# Reflectance of a film on a thick incoherent substrate: limits and scaling

Light of vacuum wavelength $\lambda$ falls normally on a lossless film (real index $n_f>1$, thickness $d$) on a substrate (real index $n>1$, thickness $D$), with vacuum on both sides. The media are isotropic, nonmagnetic and nondispersive, the faces are flat and parallel, and all reflected light is collected. Fields vary as $e^{-i\omega t}$.

The substrate has an intensity absorption coefficient $\alpha$. As a premise, $\alpha$ enters the propagation, while the interface coefficients are those of the real indices. The spectrum is Gaussian in $k=2\pi/\lambda$, with standard deviation $\sigma_k\ll k$, quoted as $\sigma_\lambda=\lambda^2\sigma_k/2\pi$.

## 1. Count the groups

**Predict:** how many dimensionless numbers fix the reflectance?

The five lengths $\lambda$, $\sigma_\lambda$, $d$, $D$ and $1/\alpha$ give four ratios, and the two indices bring the total to six:

$$\beta=\frac{2\pi n_fd}{\lambda},\quad \psi=\frac{4\pi nD}{\lambda},\quad s=2nD\sigma_k,\quad \tau=\alpha D,\quad n,\quad \epsilon=\frac{n_f-n}{n}.$$

Here $\beta$ is the film's one-way phase, $\psi$ is the substrate's round-trip phase, and $s$ is the standard deviation of $\psi$ over the spectrum. The single-pass internal transmittance is $a=e^{-\tau}$, so a round trip multiplies the intensity by $a^2$ and the amplitude by $a$.

## 2. From amplitudes to intensities

Let $r,t$ be the electric-field coefficients of the front stack from outside, $r',t'$ those from inside, and $r_b$ the reflection coefficient of the back face. Summing over round trips gives the reflected amplitude

$$A=\sum_{m\ge0}c_me^{im\psi},\qquad c_0=r,\qquad c_{m\ge1}=tt'r_ba\,q^{m-1},\qquad q=r'r_ba.$$

**Predict:** which terms of $|A|^2$ survive a large phase spread?

Hold the $c_m$ fixed across the spectrum, which presumes a small spread of the film's round-trip phase, $s_f=2n_fd\sigma_k\ll1$. With $\psi$ taken at the band centre, the Gaussian average is

$$\langle|A|^2\rangle=C_0+2\,\mathrm{Re}\sum_{j\ge1}C_je^{ij\psi}e^{-j^2s^2/2},\qquad C_j=\sum_{m\ge0}c_{m+j}c_m^*.$$

For small $s$, harmonic $j$ keeps the fraction $1-j^2s^2/2+\dots$ of its coherent amplitude. For large $s$, the sum of intensities $C_0$ remains. Its leading correction is $2\,\mathrm{Re}(C_1e^{i\psi})e^{-s^2/2}$, with $C_1=c_1r^*+q|c_1|^2/(1-|q|^2)$. The crossover $s=1$ lies at the thickness

$$D_c=\frac{\lambda^2}{4\pi n\sigma_\lambda}.$$

Define $R_f=|r|^2$, $R_f'=|r'|^2$ and $R_b=|r_b|^2$, and the inward and outward transmittances $T_f=n|t|^2$ and $T_b=|t'|^2/n$. Then $C_0$ is a geometric series, and for $D\gg D_c$

$$\boxed{R=R_f+\frac{T_fT_bR_ba^2}{1-R_f'R_ba^2}}\tag{1}$$

Both $\psi$ and $s$ have dropped out, leaving four groups. The series ratio $g=R_f'R_ba^2$ is also the fraction of the back-face term carried by the second and later returns.

## 3. Separate film and wafer

With the Fresnel coefficients $u=(1-n_f)/(1+n_f)$ and $v=(n_f-n)/(n_f+n)$, Airy's formula gives

$$r=\frac{u+ve^{2i\beta}}{1+uve^{2i\beta}},\qquad r'=-\frac{v+ue^{2i\beta}}{1+uve^{2i\beta}}.$$

The numerators have equal moduli, so $R_f'=R_f$. Energy conservation in the lossless film gives $T_f=T_b=1-R_f$. The bare back face has $R_b=p=(n-1)^2/(n+1)^2$. Write $x=pe^{-2\tau}$.

**Predict:** which function of $R$ is a sum of a front part and a back part?

Equation (1) becomes $1-R=(1-R_f)(1-x)/(1-R_fx)$, so

$$\frac{R}{1-R}=\frac{R_f}{1-R_f}+\frac{x}{1-x}.$$

The front part splits again:

$$\frac{R_f}{1-R_f}=\frac{(u+v)^2-4uv\sin^2\beta}{(1-u^2)(1-v^2)}=\frac{p}{1-p}+\eta,$$

$$\eta=\frac{(n_f^2-1)(n_f^2-n^2)}{4n\,n_f^2}\sin^2\beta.\tag{2}$$

The film therefore acts through the single number $\eta$. If $R_0$ is the reflectance of the bare wafer, then $1/(1-R)=1/(1-R_0)+\eta$, and the film signal is

$$\Delta R=R-R_0=\frac{(1-R_0)^2\eta}{1+(1-R_0)\eta}.\tag{3}$$

## 4. Absorption and substrate index

Setting $R_f=p$ in (1) gives

$$R_0=p+\frac{p(1-p)^2e^{-2\tau}}{1-p^2e^{-2\tau}}.\tag{4}$$

**Predict:** does a transparent wafer reflect twice as much as one face?

It reflects less than twice as much, by the factor $1/(1+p)$. Expanding (4) in $\tau$, and then in $e^{-2\tau}$, gives

$$R_0=\frac{2p}{1+p}-\frac{2p\,\tau}{(1+p)^2}+O(\tau^2)\qquad(\tau\ll1),\tag{5}$$

$$R_0=p+p(1-p)^2e^{-2\tau}\left[1+p^2e^{-2\tau}+\dots\right]\qquad(\tau\gg1).$$

Define the crossover as the depth at which the back-face term has half its transparent value. This requires $e^{-2\tau}=1/(2-p^2)$, so

$$\tau_{1/2}=\tfrac12\ln(2-p^2).$$

At $\tau=0$ the bare wafer has $R_0=(n-1)^2/(n^2+1)$. Near $n=1$ this is $\tfrac12(n-1)^2[1-(n-1)+\dots]$, and for large $n$ it is $1-2/n+2/n^3+\dots$. It reaches $1/2$ at $n=2+\sqrt3$.

## 5. Film contrast

**Predict:** the buried interface alone reflects an intensity $v^2\approx\epsilon^2/4$. Is the film signal quadratic in $\epsilon$?

It is linear: the surface reflection itself changes to first order in $\epsilon$, and the buried reflection interferes with it. Putting $n_f=n(1+\epsilon)$ in (2) at fixed $\beta$ gives

$$\eta=\left[\frac{n^2-1}{2n}\,\epsilon+\frac{n^2+3}{4n}\,\epsilon^2+O(\epsilon^3)\right]\sin^2\beta.$$

The two displayed terms have equal magnitude at $|\epsilon|=\epsilon_c=2(n^2-1)/(n^2+3)$. To first order, (3) becomes

$$\Delta R\simeq(1-R_0)^2\,\frac{n^2-1}{2n}\,\epsilon\sin^2\beta.\tag{6}$$

In the opposite regime, $n_f\gg n$ with $\sin\beta\ne0$,

$$\eta=\frac{n_f^2\sin^2\beta}{4n}\left[1-\frac{n^2+1}{n_f^2}+\dots\right],$$

and $1-R$ approaches $1/\eta$ as $\eta$ grows.

**Predict:** does light from the back face strengthen the signal of a weak film?

It weakens it. The factor $(1-R_0)^2$ in (6) equals $(1-p)^2$ for an opaque wafer and $(1-p)^2/(1+p)^2$ for a transparent one. The back face thus raises the background and multiplies the signal by $1/(1+p)^2$.

## 6. Film thickness

**Predict:** how does the signal start as $d$ grows from zero, and where does it end?

For $\beta\ll1$, $\sin^2\beta=\beta^2(1-\beta^2/3+\dots)$, so the signal starts as $d^2$. The crossover $\beta=1$ lies at $d_1=\lambda/(2\pi n_f)$. Beyond it the signal oscillates with the thickness period $\lambda/(2n_f)$.

To reach large $s_f$, take (1) as the reflectance at each $k$ and average it over the spectrum. Equation (6) is linear in $\sin^2\beta$, which is replaced by

$$\langle\sin^2\beta\rangle=\tfrac12\left(1-e^{-s_f^2/2}\cos2\beta\right).$$

The fringes fade at $s_f=1$, that is, at $d_c=\lambda^2/(4\pi n_f\sigma_\lambda)$. For $d\gg d_c$ the first-order signal settles at half its coherent extreme.

## 7. A model of epitaxial SiC on semi-insulating SiC

At $\lambda$ = 800 nm the photon energy is 1.55 eV, below the 3.26 eV band gap of 4H-SiC (compiled value, Deguchi 2016). The model accordingly omits band-to-band absorption and gives the wafer a residual loss.

Take $d$ = 1 µm, $D$ = 500 µm and $\sigma_\lambda$ = 1 nm. The assumed model parameters are $n$ = 2.6, $\epsilon$ = −0.001 and $\alpha$ = 0.2 cm⁻¹, so the following results belong to the model.

**Predict:** on which side of each crossover does this stack lie?

| Parameter | Value | Crossover | Regime |
|---|---|---|---|
| Wafer phase spread $s$ | 25.5 | $D_c$ = 19.6 µm | incoherent wafer |
| Film phase spread $s_f$ | 0.0510 | $d_c$ = 19.6 µm | coherent film |
| Film phase $\beta$ | 20.4 | $d_1$ = 49.0 nm | oscillating signal |
| Optical depth $\tau$ | 0.0100 | $\tau_{1/2}$ = 0.337 | weak absorption |
| Contrast magnitude | 0.00100 | $\epsilon_c$ = 1.18 | linear signal |

One face reflects $p$ = 0.1975. The bare wafer has $R_0$ = 0.32717 from (4), against 0.32714 from (5). With the film, (1) gives $R$ = 0.32667, and the second and later returns carry 3.81 % of the back-face term.

The film signal is $\Delta R$ = −5.012 × 10⁻⁴ from (3), against −5.012 × 10⁻⁴ from (6). In the transparent limit the back face reduces the signal to 69.7 % of its opaque-wafer value.

**Predict:** how much absorption in a bare wafer would imitate this film on a transparent wafer?

For $\epsilon<0$ both lower the reflectance. Equating the term linear in $\tau$ in (5) to (6), evaluated at $\tau=0$, gives to first order

$$\tau_*=\frac{4n}{n^2-1}\,|\epsilon|\sin^2\beta.$$

Here $\tau_*$ = 0.00180, corresponding to $\alpha$ = 0.0361 cm⁻¹. The assumed absorption is 5.5 times this value, so it lowers $R$ more than the film does.

A single reflectance reading therefore cannot separate $\epsilon$ from $\alpha$. A spectrum can: at constant $\alpha$, $R_0$ is independent of $k$, whereas the film term oscillates with period $\pi/(n_fd)$ in $k$. That corresponds to a local wavelength period of $\lambda^2/(2n_fd)$ = 123 nm.

The reflectance is plotted against wavelength from (1) with the film and from (4) without it, at fixed $n$ = 2.6, $\epsilon$ = −0.001, $d$ = 1 µm and $D$ = 500 µm. In the upper pair of curves, the film on a transparent wafer and a bare wafer with $\alpha$ = 0.0361 cm⁻¹ give the same reading at 800 nm, but only the film produces fringes. In the lower pair, the assumed $\alpha$ = 0.2 cm⁻¹ lowers the whole spectrum by more than the fringe depth, and the fringes touch the flat bare-wafer line wherever $\sin\beta=0$.

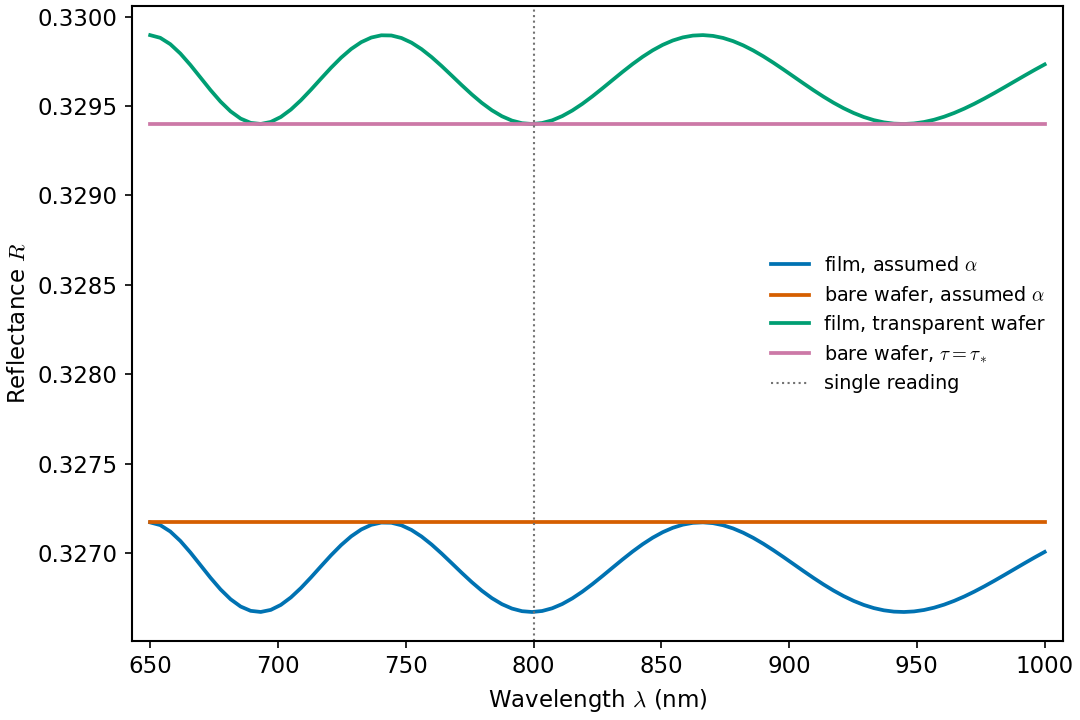

